\section*{A diffusion front with concentration-dependent diffusivity}

\textbf{Lecturer.} We want the profile of an acceptor that diffuses from a surface held at concentration $C_s$ into an undoped semiconductor. Let $x\ge 0$ be the depth, $t$ the time, $C$ the acceptor concentration, $p$ and $n$ the hole and electron concentrations, and $n_i$ the intrinsic concentration at the diffusion temperature. Flux is positive into the solid.

\subsection*{Problem 1: the diffusivity}

\emph{Isolated acceptors $A^-$ are immobile. They move as neutral pairs with a positively charged point defect $X^+$. Find the effective diffusivity $D(C)$ and its limit for $C\gg n_i$.}

\textbf{Student.} I would take $D=D_iC/n_i$, because more holes mean more $X^+$. Where would a factor 2 come from?

\textbf{Lecturer.} From the gradient of the holes. We assume local equilibrium, nondegenerate carriers, a uniform concentration of the neutral defect $X^0$, and pairs and charged defects that are rare compared with $A^-$. Mass action for $X^0+h^+\rightleftharpoons X^+$ makes the concentration of $X^+$ proportional to $p$. Mass action for $A^-+X^+\rightleftharpoons P$ then gives the pair concentration $P=\kappa Cp$, with $\kappa$ a constant at fixed temperature. A neutral pair does not drift in a field, so with pair diffusivity $d_P$
\begin{equation}
J=-d_P\frac{\partial P}{\partial x}=-d_P\kappa\,\frac{\partial (Cp)}{\partial x}.
\end{equation}
For $C\ll n_i$ the hole concentration is $n_i$, and the diffusivity is $D_i=d_P\kappa n_i$. This defines $D_i$, and
\begin{equation}
J=-\frac{D_i}{n_i}\left(p\,\frac{\partial C}{\partial x}+C\,\frac{\partial p}{\partial x}\right).
\end{equation}

\textbf{Student.} You left out the built-in electric field. Shouldn't it pull the negative acceptors as well?

\textbf{Lecturer.} It is the second term. Zero hole current requires the field $E=(k_BT/q_e)\,\partial\ln p/\partial x$, where $q_e>0$ is the elementary charge. A negative ion with diffusivity $D_A=D_ip/n_i$ and mobility $q_eD_A/k_BT$ has the drift flux
\begin{equation}
-\frac{q_eD_A}{k_BT}\,CE=-\frac{D_i}{n_i}\,C\,\frac{\partial p}{\partial x}.
\end{equation}
Adding a field to the pair flux would therefore count it twice.

Now we need $p(C)$. Neutrality with fully ionised acceptors is $p=n+C$, and equilibrium is $pn=n_i^2$. The positive root is
\begin{equation}
p=\frac C2+\sqrt{\frac{C^2}{4}+n_i^2},\qquad
\frac{dp}{dC}=\frac{p}{\sqrt{C^2+4n_i^2}} .
\end{equation}
Writing $J=-D\,\partial C/\partial x$ gives
\begin{equation}
D=D_i\,\frac{p}{n_i}\left(1+\frac{C}{\sqrt{C^2+4n_i^2}}\right)
\;\longrightarrow\; \frac{2D_iC}{n_i}\qquad (C\gg n_i).
\end{equation}

\textbf{Student.} And if $C$ is merely equal to $n_i$?

\textbf{Lecturer.} Then the full expression is 1.17 times the limiting one. For $C\to0$ the full expression tends to $D_i$, whereas the limiting one tends to zero. We use the limiting law from here on and return to this difference at the end.

\subsection*{Problem 2: one variable instead of two}

\emph{Reduce the diffusion equation with $D=2D_iC/n_i$, $C(0,t)=C_s$ and $C(x,0)=0$ for $x>0$ to an ordinary differential equation. Show how the profile can end at a finite depth.}

\textbf{Lecturer.} Call the surface diffusivity $D_s=2D_iC_s/n_i$, and set
\begin{equation}
C=C_s f(\xi),\qquad \xi=\frac{x}{\sqrt{D_st}} .
\end{equation}
Then $D=D_sf$. The time derivative of $f$ is $-\xi f'/(2t)$, and each depth derivative brings a factor $1/\sqrt{D_st}$. The equation $\partial_tC=\partial_x(D\,\partial_xC)$ becomes
\begin{equation}
(ff')'+\frac{\xi}{2}f'=0,\qquad f(0)=1. \label{eq:ode}
\end{equation}

\textbf{Student.} A diffusion profile has a tail that reaches to infinity. I don't believe in an end point.

\textbf{Lecturer.} That tail belongs to a diffusivity that stays finite at zero concentration. Here $D$ vanishes with $C$. Suppose $f$ and the scaled flux $-ff'$ both reach zero at $\xi_0$. Integrating \eqref{eq:ode} from $\xi$ to $\xi_0$ gives
\begin{equation}
ff'=\frac12\int_\xi^{\xi_0}\zeta f'(\zeta)\,d\zeta .
\end{equation}
Close to the front $\zeta$ tends to $\xi_0$, and the right side tends to $-\xi_0f/2$. Division by $f$ leaves
\begin{equation}
f'(\xi_0^-)=-\frac{\xi_0}{2}.
\end{equation}
The profile meets zero with a finite slope. Beyond $\xi_0$ we take $f=0$, which satisfies \eqref{eq:ode}. Concentration and flux are continuous at the joint, so no atoms are created or lost there.

\textbf{Student.} The slope jumps, though.

\textbf{Lecturer.} It does, but conservation restricts the flux $-ff'$, and the factor $f$ takes that to zero from both sides.

\subsection*{Problem 3: where the front is}

\emph{Find $\xi_0$ from a power series about the front, and express the front depth $x_f$ through $D_i$, $C_s$, $n_i$ and $t$.}

\textbf{Student.} Why not start at the surface, where we know $f=1$?

\textbf{Lecturer.} At the surface the slope is unknown. At the front both the value and the slope are known once $\xi_0$ is given, and $\xi_0$ can be scaled out. Put
\begin{equation}
s=1-\frac{\xi}{\xi_0},\qquad f=\xi_0^2\,g(s).
\end{equation}
Each derivative with respect to $\xi$ is $-1/\xi_0$ times one with respect to $s$, so \eqref{eq:ode} turns into
\begin{equation}
(gg')'=\frac{1-s}{2}\,g',\qquad g(0)=0. \label{eq:g}
\end{equation}
No $\xi_0$ is left. Insert $g=a_1s+a_2s^2+\dots$ and use $gg'=(g^2)'/2$. Equating the coefficients of $s^{m-2}$ gives, for $m\ge2$,
\begin{equation}
m(m-1)\sum_{i=1}^{m-1}a_ia_{m-i}=(m-1)a_{m-1}-(m-2)a_{m-2},
\end{equation}
where the last term is absent for $m=2$. For $m=2$ this reads $2a_1^2=a_1$, and the nonzero root is $a_1=1/2$. The next three orders are linear in the new coefficient:
\begin{align}
6a_2&=2a_2-\tfrac12 &&\Rightarrow\; a_2=-\tfrac18,\\
12a_3+12a_2^2&=3a_3-2a_2 &&\Rightarrow\; a_3=\tfrac1{144},\\
20a_4+40a_2a_3&=4a_4-3a_3 &&\Rightarrow\; a_4=\tfrac{a_3}{8}.
\end{align}
The surface is at $s=1$. There $f=1$ requires $\xi_0^2g(1)=1$. With four terms
\begin{equation}
g(1)=\frac12-\frac18+\frac1{144}+\frac{1}{8\cdot144}=\frac{49}{128},
\qquad \xi_0=\frac{8\sqrt2}{7}.
\end{equation}
Since $\sqrt{D_st}=\sqrt2\,\sqrt{D_iC_st/n_i}$, the front lies at
\begin{equation}
x_f=\sqrt2\,\xi_0\sqrt{\frac{D_iC_st}{n_i}}=\frac{16}{7}\sqrt{\frac{D_iC_st}{n_i}}
\approx 2.29\,\sqrt{\frac{D_iC_st}{n_i}} . \label{eq:xf}
\end{equation}

\textbf{Student.} Such a neat fraction makes me suspicious. You cut an infinite series.

\textbf{Lecturer.} The fraction belongs to the four-term cut. Take one more order, $m=6$:
\begin{equation}
a_5=-\frac{4a_4+60a_2a_4+30a_3^2}{25}.
\end{equation}
The prefactor in \eqref{eq:xf} then moves from 2.2857 to 2.2855. The first three figures do not change under this step. We keep four terms.

\subsection*{Problem 4: the dose}

\emph{Find the dose $Q=\int_0^{x_f}C\,dx$ in terms of $C_s$ and $x_f$, and test the series with a relation that holds for the full solution.}

\textbf{Student.} If the profile were a triangle, I would write $Q=C_sx_f/2$.

\textbf{Lecturer.} Let us see how far the curve departs from a triangle. Because $dx=-x_f\,ds$ and $f=g(s)/g(1)$,
\begin{equation}
\frac{Q}{C_sx_f}=\frac{1}{g(1)}\int_0^1g\,ds
=\frac{1}{g(1)}\left(\frac{a_1}{2}+\frac{a_2}{3}+\frac{a_3}{4}+\frac{a_4}{5}\right)
=\frac{173}{315}\approx 0.55. \label{eq:dose}
\end{equation}
This exceeds the triangle's $1/2$, so the profile holds more atoms than a straight line between the same end points.

Compared with that straight line, the four-term profile lies higher everywhere between the surface and the front. The plot shows $C/C_s$ against $x/x_f$ for the limiting law, with the surface value and the front depth held the same for both curves. The profile steepens with depth and meets zero at the front with a finite slope.

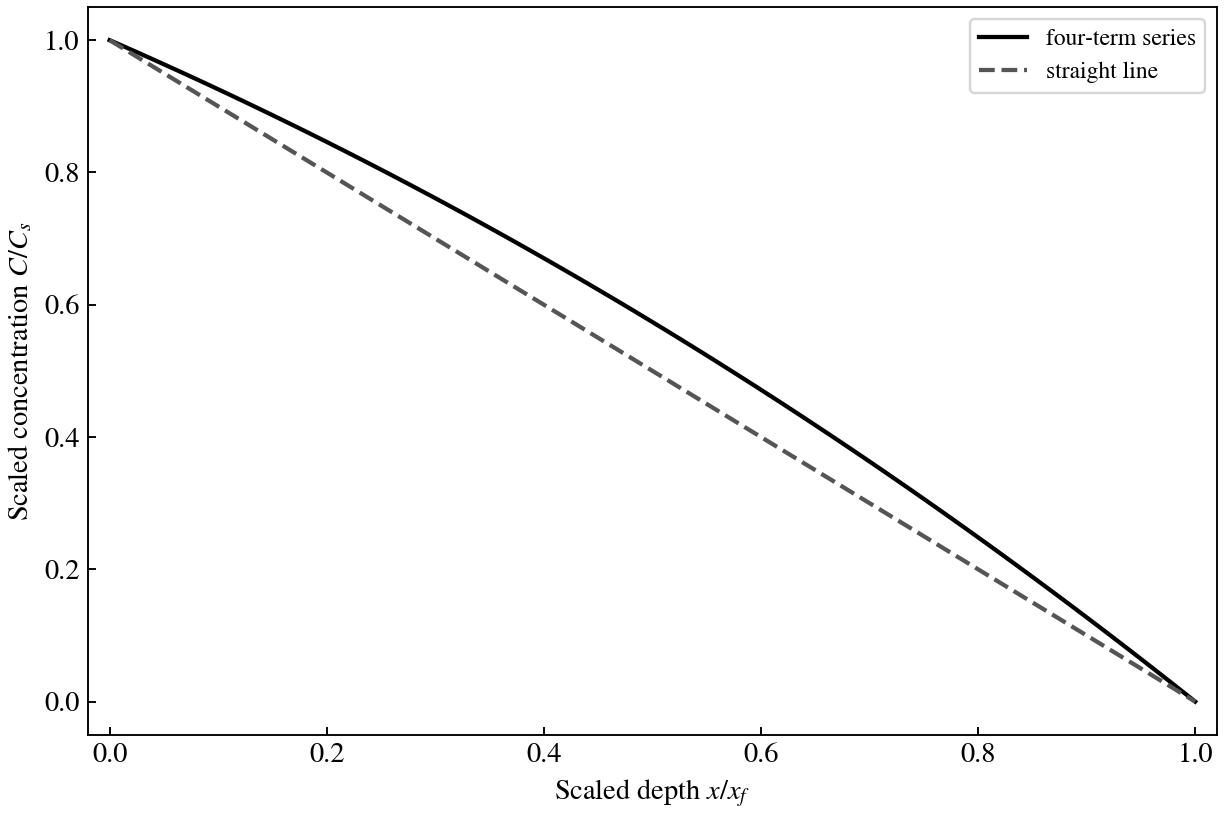

\textbf{Student.} That number comes from the same series. Can you test it against something else?

\textbf{Lecturer.} Multiply \eqref{eq:ode} by $\xi$ and integrate over the whole profile. Integration by parts of the first term gives
\begin{equation}
\int_0^{\xi_0}\xi(ff')'\,d\xi=\bigl[\xi ff'\bigr]_0^{\xi_0}-\int_0^{\xi_0}ff'\,d\xi=\frac{f(0)^2}{2}=\frac12 .
\end{equation}
The second term gives
\begin{equation}
\frac12\int_0^{\xi_0}\xi^2f'\,d\xi=-\int_0^{\xi_0}\xi f\,d\xi .
\end{equation}
Their sum is zero, hence
\begin{equation}
\int_0^{\xi_0}\xi f\,d\xi=\frac12 .
\end{equation}
The four-term series yields 0.5001 for this integral.

There is a second relation. Integrating \eqref{eq:ode} without the factor $\xi$ gives
\begin{equation}
-f'(0)=\frac12\int_0^{\xi_0}f\,d\xi ,
\end{equation}
which says that the surface flux supplies the growth of the dose. The series gives 0.4433 on the left and 0.4438 on the right.

\textbf{Student.} So if I double $C_s$, I double the dose?

\textbf{Lecturer.} No, because the front moves too. From \eqref{eq:xf} and \eqref{eq:dose}, $Q\propto C_s^{3/2}t^{1/2}$ at fixed $D_i$ and $n_i$. Doubling $C_s$ multiplies the dose by $2^{3/2}$, which is 2.83.

\subsection*{Problem 5: a quadratic for the profile}

\emph{Replace the series by a quadratic in depth that keeps the surface concentration, the front and the dose. Judge how closely it obeys the diffusion law.}

\textbf{Lecturer.} Let $z=x/x_f$, and write $\varphi(z)=1-Az-Bz^2$ for $C/C_s$. The surface value is built in. The front demands $A+B=1$. With $q=Q/(C_sx_f)$ the dose demands
\begin{equation}
1-\frac A2-\frac B3=q .
\end{equation}
Eliminating $B$ gives
\begin{equation}
A=4-6q=\frac{74}{105},\qquad B=\frac{31}{105}.
\end{equation}
Now introduce the depth variable
\begin{equation}
Y=\frac{x}{\sqrt{8D_iC_st/n_i}}=\frac{x}{\sqrt{4D_st}}=\frac{\xi}{2}.
\end{equation}
The front is at $Y_f=\xi_0/2=4\sqrt2/7$, and $z=Y/Y_f$. Dividing $A$ by $Y_f$ and $B$ by $Y_f^2$ gives
\begin{equation}
\frac{C}{C_s}\approx1-\frac{37\sqrt2}{60}\,Y-\frac{217}{480}\,Y^2
\approx 1-0.87\,Y-0.45\,Y^2,\qquad 0\le Y\le Y_f , \label{eq:profile}
\end{equation}
and $C=0$ for $Y>Y_f$.

\textbf{Student.} You have matched two numbers with two coefficients. That says nothing about the points between.

\textbf{Lecturer.} Then let us ask which diffusivity would have this quadratic as its solution. Call it $\hat D$, in units of $D_s$. It must satisfy $(\hat Df')'+\xi f'/2=0$ with zero flux at the front. One integration, with $\xi=\xi_0z$, gives
\begin{equation}
\hat D(z)=\frac{\xi_0^2}{2(A+2Bz)}\left[z\varphi(z)+\int_z^1\varphi(z')\,dz'\right].
\end{equation}
Our law asks for $\hat D=\varphi$. The ratio $\hat D/\varphi$ is 1.018 at the surface and 0.9936 at half the front depth. At the ten points $z=0,\tfrac1{10},\dots,\tfrac9{10}$ the two agree within 2 percent.

\textbf{Student.} So the quadratic is the right answer to a slightly altered diffusivity.

\textbf{Lecturer.} Yes, and those ten points measure the alteration.

\subsection*{Problem 6: a deep contact layer}

\emph{Apply the result to a model of a deep boron contact layer in silicon, diffused at 1050 $^\circ$C for 7200 s. Find the front depth, the dose, the concentration at a depth of 1.0 $\mu$m, and the time needed for a front at 3.0 $\mu$m.}

\textbf{Student.} Which numbers go in?

\textbf{Lecturer.} For the model at this temperature we assume $D_i=$ 5 × 10⁻¹⁴ cm$^2$/s, $n_i=$ 10¹⁹ cm$^{-3}$ and a constant $C_s=$ 2 × 10²⁰ cm$^{-3}$. The acceptor follows the pair mechanism of Problem 1 and is fully ionised. The solid is initially undoped and much deeper than the layer. The results belong to this model.

The common length is
\begin{equation}
\ell=\sqrt{\frac{D_iC_st}{n_i}} ,
\end{equation}
which is 0.849 $\mu$m. Equation \eqref{eq:xf} puts the front at $x_f=$ 1.94 $\mu$m. Equation \eqref{eq:dose} gives the dose $Q=$ 2.13 × 10¹⁶ cm$^{-2}$.

At the requested depth $Y=x/(\sqrt8\,\ell)$ is 0.417. Equation \eqref{eq:profile} then gives $C=$ 1.12 × 10²⁰ cm$^{-3}$.

\textbf{Student.} For the deeper front I would scale the time with the depth.

\textbf{Lecturer.} With its square, since $x_f\propto\sqrt t$. For a target depth $x_t$
\begin{equation}
t_t=t\left(\frac{x_t}{x_f}\right)^2 ,
\end{equation}
which is 1.72 × 10⁴ s in total, counted from the start of the diffusion.

\textbf{Student.} Now the objection I saved from Problem 1. Near the front $C$ falls below $n_i$, and your limiting law needs $C\gg n_i$.

\textbf{Lecturer.} Let us locate the place. Setting $C=n_i$ in \eqref{eq:profile}, with $a$ and $b$ for the coefficients of $-Y$ and $-Y^2$, gives
\begin{equation}
Y_n=\frac{-a+\sqrt{a^2+4b\,(1-n_i/C_s)}}{2b}.
\end{equation}
In the model this is a depth of 1.86 $\mu$m, compared with 1.94 $\mu$m for the front. At the surface the full diffusivity of Problem 1 is 1.00 times the limiting one, and at $C=n_i$ it is 1.17 times as large. Deeper still, it tends to $D_i$ instead of zero, so the argument for a sharp end no longer applies. The depth $x_f$ is therefore the front of the limiting law $D=2D_iC/n_i$. The profile \eqref{eq:profile} rests on that law, on a constant $C_s$ and on an undoped start.